\section*{Permutation cycles of the ideal gas: solution key}

\subsection*{Problem and conventions}

Consider $N$ identical non-interacting particles of mass $m$ and of one spin species in a periodic cube of side $L$ in $d$ dimensions, with $V=L^d$, $n=N/V$ and $\beta=1/k_BT$. The one-particle levels are $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$, where $\mathbf k$ is $2\pi/L$ times an integer vector. Define
\begin{equation}
\lambda=\sqrt{\frac{2\pi\hbar^2\beta}{m}},\qquad
x_{\mathbf k}=e^{-\beta\varepsilon_{\mathbf k}},\qquad
Z_1(l\beta)=\sum_{\mathbf k}x_{\mathbf k}^{\,l},\qquad
g_s(z)=\sum_{l=1}^{\infty}\frac{z^l}{l^s}.
\end{equation}
Let $\hat U_\sigma$ permute the particle labels according to $\sigma$, and let $w(\sigma)=\mathrm{Tr}\,(\hat U_\sigma e^{-\beta\hat H})$, the trace running over the states of distinguishable particles. The bosonic and fermionic partition functions at inverse temperature $\beta$ are
\begin{equation}\label{eq:Z}
Z_N=\frac1{N!}\sum_\sigma w(\sigma),\qquad
Z_N^F=\frac1{N!}\sum_\sigma \mathrm{sgn}(\sigma)\,w(\sigma),
\end{equation}
with $Z_0=Z_0^F=1$. The bosonic reference ensemble gives $\sigma$ the probability $w(\sigma)/(N!\,Z_N)$. Fermions are recovered by carrying $\mathrm{sgn}(\sigma)$ as a weight, whose average is $\langle\mathrm{sgn}\rangle=Z_N^F/Z_N$.

Let $P(l)$ be the probability, in the reference ensemble, that particle 1 lies in a cycle of length $l$. Three statements are to be derived by two methods. First,
\begin{equation}\label{eq:P}
P(l)=\frac{Z_1(l\beta)\,Z_{N-l}}{N\,Z_N},\qquad l=1,\dots,N.
\end{equation}
Second, for $N,V\to\infty$ at fixed $n$, $\beta$ and $l$,
\begin{equation}\label{eq:Pinf}
P(l)\to P_\infty(l)=\frac{z^l}{l^{d/2}\,n\lambda^d},\qquad g_{d/2}(z)=n\lambda^d,
\end{equation}
provided the second equation has a root $z<1$. Third, a cycle of length $l$ carries the fermionic sign $(-1)^{l-1}$. The results are then to be evaluated for $d=3$ at the reduced temperature $\theta=k_BT/E_F=0.5$.

\subsection*{Route A: closed paths and the counting of permutations}

\paragraph{A1. Weight of one cycle.}
The Hamiltonian is a sum of one-particle terms, so in the position representation
\begin{equation}
w(\sigma)=\int\prod_{i=1}^N d^dr_i\;\rho(\mathbf r_{\sigma(i)},\mathbf r_i;\beta).
\end{equation}
Here $\rho$ is the one-particle density matrix, the sum over paths that lead from $\mathbf r_i$ to $\mathbf r_{\sigma(i)}$ in imaginary time $\hbar\beta$. In the periodic cube it is a sum of Gaussians over integer winding vectors $\mathbf u$,
\begin{equation}\label{eq:kernel}
\rho(\mathbf r,\mathbf r';l\beta)=\frac1{l^{d/2}\lambda^d}\sum_{\mathbf u}
\exp\left(-\frac{\pi|\mathbf r-\mathbf r'+L\mathbf u|^2}{l\lambda^2}\right),
\end{equation}
and it obeys the composition law
\begin{equation}
\int d^dr'\,\rho(\mathbf r,\mathbf r';\tau)\,\rho(\mathbf r',\mathbf r'';\tau')=\rho(\mathbf r,\mathbf r'';\tau+\tau').
\end{equation}
Different cycles of $\sigma$ share no coordinate, so $w(\sigma)$ is a product with one factor per cycle. In a cycle of length $l$, applying the composition law $l-1$ times joins the $l$ paths into one closed path of duration $l\hbar\beta$. The last integration gives
\begin{equation}\label{eq:ring}
\int d^dr\,\rho(\mathbf r,\mathbf r;l\beta)=Z_1(l\beta)
=\frac{V}{l^{d/2}\lambda^d}\sum_{\mathbf u}e^{-\pi L^2u^2/(l\lambda^2)}.
\end{equation}
Every such factor is positive, so the reference weights are probabilities.

\paragraph{A2. Counting.}
A cycle of length $l$ through particle 1 is fixed by the ordered list of its $l-1$ other members. There are $(N-1)!/(N-l)!$ such lists. The remaining $N-l$ particles are permuted among themselves in any way, and by \eqref{eq:Z} their weights add up to $(N-l)!\,Z_{N-l}$. Therefore
\begin{equation}
P(l)=\frac1{N!\,Z_N}\,\frac{(N-1)!}{(N-l)!}\,Z_1(l\beta)\,(N-l)!\,Z_{N-l}
=\frac{Z_1(l\beta)\,Z_{N-l}}{N\,Z_N},
\end{equation}
which is \eqref{eq:P}. Since particle 1 lies in one cycle, the $P(l)$ sum to one, and this yields the recursion
\begin{equation}\label{eq:recB}
N Z_N=\sum_{l=1}^N Z_1(l\beta)\,Z_{N-l}.
\end{equation}

\paragraph{A3. Sign.}
With composition from right to left, $(1\,2\,\cdots\,l)=(1\,l)\cdots(1\,3)(1\,2)$ is a product of $l-1$ transpositions and has the sign $(-1)^{l-1}$. The sign of $\sigma$ is the product of the signs of its cycles. Repeating step A2 with signed weights, the remaining particles contribute $(N-l)!\,Z^F_{N-l}$, and
\begin{equation}\label{eq:recF}
N Z_N^F=\sum_{l=1}^N(-1)^{l-1}Z_1(l\beta)\,Z^F_{N-l}.
\end{equation}

\paragraph{A4. Thermodynamic limit.}
At fixed $l$ the terms with $\mathbf u\neq0$ in \eqref{eq:ring} vanish as $L\to\infty$, so $Z_1(l\beta)/V\to l^{-d/2}\lambda^{-d}$. It remains to find the limit of $Z_{N-l}/Z_N$.

For $\Xi(t)=\sum_M Z_Mt^M$ the recursion \eqref{eq:recB} reads $t\,\Xi'(t)=\Xi(t)\sum_jZ_1(j\beta)t^j$. With $\Xi(0)=1$ its solution is
\begin{equation}\label{eq:Xi}
\Xi(t)=\exp\left[\sum_{j=1}^\infty\frac{Z_1(j\beta)}{j}\,t^j\right].
\end{equation}
The series converges for $|t|<1$ because $Z_1(j\beta)\le Z_1(\beta)$. Choose a radius $z_V$ such that $\sum_jZ_1(j\beta)z_V^j=N$. By the same bound and dominated convergence, $V^{-1}\sum_jZ_1(j\beta)t^j$ tends to $g_{d/2}(t)/\lambda^d$ for $0\le t<1$. These functions increase with $t$, so $z_V$ tends to the root $z<1$ of $g_{d/2}(z)=n\lambda^d$.

Put $a_j=Z_1(j\beta)z_V^j/j$, so that $\sum_j j\,a_j=N$. Cauchy's formula on the circle $t=z_Ve^{i\varphi}$ gives
\begin{equation}\label{eq:cauchy}
\frac{z_V^{N-l}Z_{N-l}}{\Xi(z_V)}=\int_{-\pi}^{\pi}\frac{d\varphi}{2\pi}\,
\exp\left[\sum_ja_j\left(e^{ij\varphi}-1\right)-i(N-l)\varphi\right].
\end{equation}
The choice of radius cancels the term $iN\varphi$, and the exponent becomes
\begin{equation}
il\varphi-\tfrac12s^2\varphi^2+O(V|\varphi|^3),\qquad
s^2=\sum_jj^2a_j,\qquad \frac{s^2}{V}\to\frac{g_{d/2-1}(z)}{\lambda^d}.
\end{equation}
Substitute $\varphi=v/s$. At fixed $v$ and $l$ the first and third terms are of order $V^{-1/2}$, so the integrand tends to $e^{-v^2/2}$. Its modulus is at most $\exp[-a_1(1-\cos\varphi)]\le\exp[-2a_1v^2/(\pi^2s^2)]$, and $a_1/s^2$ has a positive limit. Dominated convergence then shows that the right side of \eqref{eq:cauchy} is asymptotic to $1/(\sqrt{2\pi}\,s)$ for every fixed $l\ge0$. Dividing by the case $l=0$,
\begin{equation}\label{eq:ratio}
\frac{Z_{N-l}}{Z_N}\to z^l .
\end{equation}
Inserting both limits in \eqref{eq:P} gives $P(l)\to z^l/(l^{d/2}n\lambda^d)$, which is \eqref{eq:Pinf}.

\subsection*{Route B: occupation numbers}

\paragraph{B1. Joint distribution of levels and permutations.}
Evaluate the trace in the product eigenstates $|\mathbf k_1,\dots,\mathbf k_N\rangle$. Orthonormality gives
\begin{equation}
w(\sigma)=\sum_{\mathbf k_1,\dots,\mathbf k_N}\;\prod_{i=1}^N x_{\mathbf k_i}\,\delta_{\mathbf k_i,\mathbf k_{\sigma(i)}}.
\end{equation}
All terms are non-negative, so they define a joint distribution of $\sigma$ and of the assignment of levels to particles. For a given assignment, the allowed permutations are those that permute particles within each level, and they all have the same weight.

A set of occupation numbers $\{n_{\mathbf k}\}$ arises from $N!/\prod_{\mathbf k}n_{\mathbf k}!$ assignments, each of which allows $\prod_{\mathbf k}n_{\mathbf k}!$ permutations. The product of these numbers cancels the $1/N!$ in \eqref{eq:Z}, leaving
\begin{equation}\label{eq:occ}
Z_N=\sum_{\{n_{\mathbf k}\}:\ \sum n_{\mathbf k}=N}\ \prod_{\mathbf k}x_{\mathbf k}^{\,n_{\mathbf k}}.
\end{equation}
The reference ensemble can thus be generated in three stages: draw the occupations with the weights in \eqref{eq:occ}, distribute the labels uniformly, and draw a uniform random permutation within each level.

\paragraph{B2. Cycle length within one level.}
Suppose that particle 1 is in a level holding $q$ particles, and follow its successive images. At step $i$ there are $q-i+1$ particles not yet used as images. They are equally likely, and one of them is particle 1. The probability that the cycle first closes at step $l\le q$ is therefore
\begin{equation}
\left[\prod_{i=1}^{l-1}\frac{q-i}{q-i+1}\right]\frac1{q-l+1}=\frac1q ,
\end{equation}
and it is zero for $l>q$. Given the occupations, particle 1 is in level $\mathbf k$ with probability $n_{\mathbf k}/N$. The factors $n_{\mathbf k}/N$ and $1/n_{\mathbf k}$ cancel, and averaging over the occupations gives
\begin{equation}\label{eq:tail}
P(l)=\frac1N\sum_{\mathbf k}\mathrm{Prob}(n_{\mathbf k}\ge l).
\end{equation}
Hence $NP(l)$, the mean number of particles in cycles of length $l$, equals the mean number of levels that hold at least $l$ particles.

\paragraph{B3. Tail of the occupation distribution.}
Removing $l$ particles from level $\mathbf k$ maps the $N$-particle configurations with $n_{\mathbf k}\ge l$ one to one onto all configurations of $N-l$ particles. Each weight in \eqref{eq:occ} loses the factor $x_{\mathbf k}^l$, so
\begin{equation}\label{eq:shift}
\mathrm{Prob}(n_{\mathbf k}\ge l)=x_{\mathbf k}^{\,l}\,\frac{Z_{N-l}}{Z_N}.
\end{equation}
Summing over $\mathbf k$ in \eqref{eq:tail} produces $Z_1(l\beta)$ and proves \eqref{eq:P}.

\paragraph{B4. Sign.}
A cyclic shift of $l$ fermions in distinct levels moves one creation operator past $l-1$ others. Anticommutation gives
\begin{equation}
c_2^\dagger\cdots c_l^\dagger\,c_1^\dagger=(-1)^{l-1}\,c_1^\dagger c_2^\dagger\cdots c_l^\dagger ,
\end{equation}
which is the sign of the cycle.

The same factor enters the partition function through the Pauli principle. Let $A_{\mathbf k}(N)$ be the summed weight of the $N$-fermion configurations in which level $\mathbf k$ is occupied. Removing that fermion leaves a configuration of $N-1$ fermions with the level empty, so
\begin{equation}
A_{\mathbf k}(N)=x_{\mathbf k}\left[Z^F_{N-1}-A_{\mathbf k}(N-1)\right],\qquad A_{\mathbf k}(0)=0 .
\end{equation}
Iteration gives $A_{\mathbf k}(N)=\sum_{l=1}^N(-1)^{l-1}x_{\mathbf k}^lZ^F_{N-l}$. Each configuration has $N$ occupied levels, so $\sum_{\mathbf k}A_{\mathbf k}(N)=NZ_N^F$, and \eqref{eq:recF} follows.

\paragraph{B5. Thermodynamic limit.}
Take as a premise that, in the limit, the canonical tail probabilities in \eqref{eq:tail} may be replaced by the grand-canonical ones at the same density. At fugacity $z<1$ the occupations are independent, with the geometric distribution $\mathrm{Prob}(n_{\mathbf k}=q)=(1-zx_{\mathbf k})(zx_{\mathbf k})^q$. Summing over $q\ge l$ gives $\mathrm{Prob}(n_{\mathbf k}\ge l)=(zx_{\mathbf k})^l$. The mean occupation of the lowest level, $z/(1-z)$, stays finite as $V$ grows, so there is no condensate. The sum over levels becomes a Gaussian integral:
\begin{equation}
P_\infty(l)=\frac{z^l}{n}\int\frac{d^dk}{(2\pi)^d}\,e^{-l\lambda^2k^2/4\pi}=\frac{z^l}{l^{d/2}\,n\lambda^d}.
\end{equation}
The fugacity is fixed by the density,
\begin{equation}
n=\int\frac{d^dk}{(2\pi)^d}\,\frac{zx_{\mathbf k}}{1-zx_{\mathbf k}}=\frac{g_{d/2}(z)}{\lambda^d},
\end{equation}
where the geometric series has been integrated term by term. This completes \eqref{eq:Pinf} and shows that $\sum_lP_\infty(l)=1$.

\subsection*{Evaluation in three dimensions}

For one spin species $E_F=\hbar^2k_F^2/2m$ with $k_F^3=6\pi^2n$. Then $\lambda^2=4\pi/(\theta k_F^2)$ and
\begin{equation}
n\lambda^3=\frac{4}{3\sqrt\pi}\,\theta^{-3/2}.
\end{equation}
Since $g_{3/2}(z)$ increases to $\zeta(3/2)=2.612$ at $z=1$, a root $z<1$ exists for
\begin{equation}
\theta>\theta_c=\left[\frac{4}{3\sqrt\pi\,\zeta(3/2)}\right]^{2/3}=0.436.
\end{equation}
At $\theta=0.5$ the reference gas is at 1.15 times its condensation temperature, with $n\lambda^3=2.128$ and $z=0.9791$. The table lists $P_\infty(l)$ together with $P(l)$ for $N=19$ at the same $\theta$. The finite system is computed from \eqref{eq:P} and \eqref{eq:recB}, with $\lambda^3/L^3=n\lambda^3/N$ in $Z_1$.

\begin{center}
\begin{tabular}{cccc}
\hline
$l$ & sign & $P_\infty(l)$ & $P(l)$, $N=19$\\
\hline
1 & $+$ & 0.4602 & 0.4602\\
2 & $-$ & 0.1593 & 0.1591\\
3 & $+$ & 0.0849 & 0.0882\\
4 & $-$ & 0.0540 & 0.0619\\
5 & $+$ & 0.0378 & 0.0492\\
10 & $-$ & 0.0120 & 0.0184\\
\hline
\end{tabular}
\end{center}

In the infinite system a given particle takes part in exchange with probability $1-P_\infty(1)=0.540$. The distribution is the power law $l^{-3/2}$ multiplied by $e^{-l/\xi}$, with $\xi=-1/\ln z=47.3$. This cutoff length exceeds the longest cycle that 19 particles can form. The mean length of the cycle through a given particle, and the probability that this cycle has negative sign, are
\begin{equation}
\sum_l l\,P_\infty(l)=\frac{g_{1/2}(z)}{n\lambda^3}=5.04,\qquad
\sum_{l\ \mathrm{even}}P_\infty(l)=\frac{g_{3/2}(z^2)}{2^{3/2}\,n\lambda^3}=0.323.
\end{equation}
As $\theta$ decreases to $\theta_c$, $z$ tends to one and $P_\infty(l)$ tends to $l^{-3/2}/\zeta(3/2)$, so both $\xi$ and the mean length diverge. For $N=19$ at $\theta=0.5$, the recursions \eqref{eq:recB} and \eqref{eq:recF} give $\ln\langle\mathrm{sgn}\rangle=\ln(Z_N^F/Z_N)=-13.9$.

The finite system follows $P_\infty(l)$ for the shortest cycles, lies above it at intermediate lengths and falls far below it as $l$ approaches $N$. The figure shows both distributions on logarithmic axes for $d=3$ and $\theta=0.5$, with $N=19$ for the points. The infinite-system curve bends away from the pure power law $l^{-3/2}/(n\lambda^3)$ on the longer scale $\xi=47.3$.

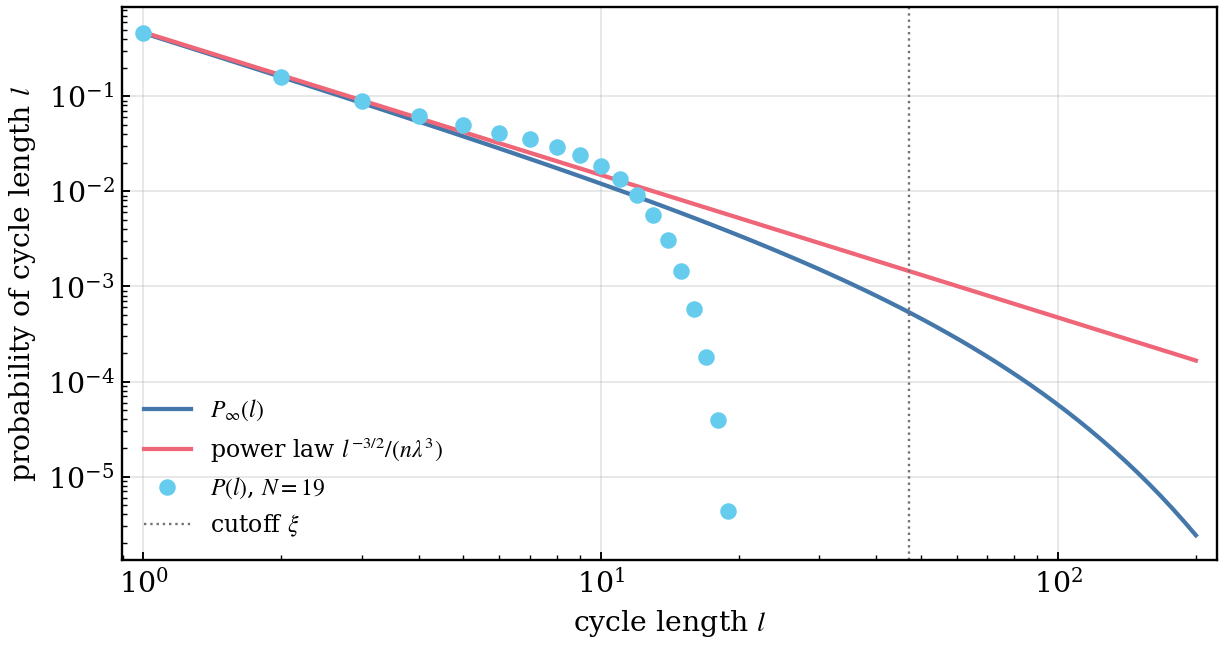

\subsection*{What each route assumes}

\paragraph{Both routes.}
The particles are identical, belong to one spin species, do not interact and are in thermal equilibrium. The density $n$ is that of this species. The probability $P(l)$ and the fugacity $z$ belong to the bosonic reference ensemble. The fermionic counterparts of $P(l)$, the terms of \eqref{eq:recF} divided by $NZ_N^F$, sum to one but are negative for even $l$, so they are not probabilities.

The limit \eqref{eq:Pinf} further assumes a uniform gas with quadratic dispersion, fixed $l$, and $z<1$. For $d>2$ the last condition is $n\lambda^d<\zeta(d/2)$. For $d\le2$ it holds at every finite density and nonzero temperature, because $g_{d/2}(z)$ diverges as $z\to1$.

\paragraph{Route A.}
The finite-$N$ result uses the factorisation of the density matrix into one-particle kernels, their composition law and a finite $Z_1(\beta)$. The Gaussian form \eqref{eq:kernel} does not enter the counting, so \eqref{eq:P} and \eqref{eq:recF} also hold in an external potential with finite $Z_1(\beta)$. The sign comes from the parity of a product of transpositions. The limit is taken within the canonical ensemble, and $z<1$ keeps $s^2/V$ and the third-order coefficient per volume bounded.

\paragraph{Route B.}
The finite-$N$ result uses a discrete one-particle spectrum with an orthonormal eigenbasis, additive energies and a finite $Z_1(\beta)$. It needs neither paths nor the composition law. The sign comes from anticommutation and the Pauli principle. The limit rests on the replacement of canonical by grand-canonical tail probabilities and of the level sum by an integral. The first replacement is a premise within Route B; equation \eqref{eq:ratio} of Route A, inserted in \eqref{eq:shift}, proves it for $z<1$.